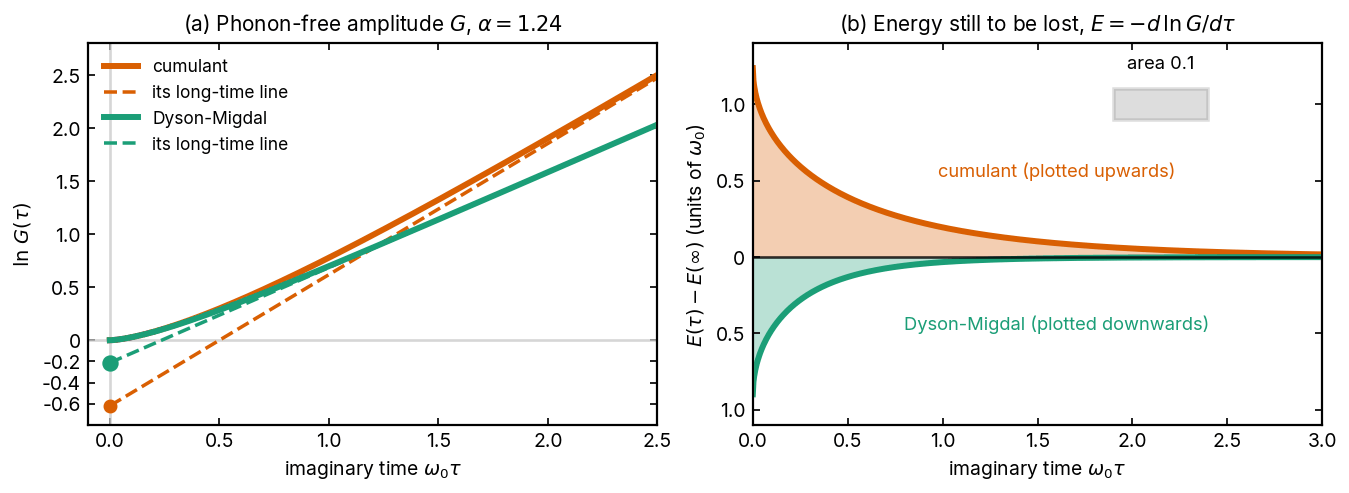

**Prediction: make the electron four times heavier, and the orange dashed line in (a) will still cross zero where it does now. The teal one will cross earlier.**

Follow the electron from the left edge. It starts at rest at the bottom of a parabolic band, with no phonons, coupled to one optical mode of energy $\omega_0$ at zero temperature (a model with round parameters, not a particular material). Imaginary time $\tau$ is not a clock: it filters out excited states until only the lowest remains, the electron dressed in phonons. $G$ is the amplitude for finding the electron phonon-free again, and $E$ starts at zero. The height at the left edge of (b) is therefore the full binding energy.

The shaded area in (b) is the depth of the matching dot in (a). Dividing area by starting height gives an effective duration of the dressing, which is also the time at which the dashed line crosses zero. Read both crossings before going on.

Now raise the mass from 0.5 to 2.0 electron masses, keeping $\omega_0$ and the dielectric constants. The coupling $\alpha\propto\sqrt m$ doubles, from 1.237 to 2.474. In units of $\omega_0\tau$, the mass enters in no other way.

**Orange.** The cumulant treats phonon emissions as independent, so $\ln G$ is proportional to $\alpha$. Every orange height doubles, in both panels. The dot sinks to about $-1.24$, below the present frame, but area and starting height grow together, and the crossing stays put. The phonon-free weight of the dressed electron, $e^{-\alpha/2}$, is squared, from 0.54 to 0.29.

**Teal.** Dyson-Migdal, as used here, allows one phonon at a time. An electron that has emitted one is bare until it takes it back, so doubling the coupling less than doubles the binding. With binding $e\,\omega_0$, the condition is

$$e\sqrt{1+e}=\alpha ,$$

which gives $e\approx1.55$ instead of 0.90. The weight becomes

$$Z=\frac{2(1+e)}{2+3e}\approx\frac{5.10}{6.65}\approx0.767 ,$$

so the dot moves only to $\ln Z\approx-0.27$. The new crossing is at $0.265/1.55\approx0.17$.

In (b), the teal region should thus become much taller but narrower. Its excited states begin at $\omega_0$ above the *bare* band bottom, while the dressed level sinks away from them. The gap widens from $1.90\,\omega_0$ to $2.55\,\omega_0$, and the excess energy dies out faster. In the cumulant this gap is $\omega_0$ at any mass.

The solid curves in (a) should also part sooner. They agree to first order in $\alpha$; their leading difference goes as $\alpha^2$ and quadruples at a given early time.

The heavier electron would make the choice of method matter more. The exact energy lies at or below the cumulant's, so Dyson-Migdal would miss at least $2.47-1.55=0.92\,\omega_0$ of binding, more than its entire binding in the present figure.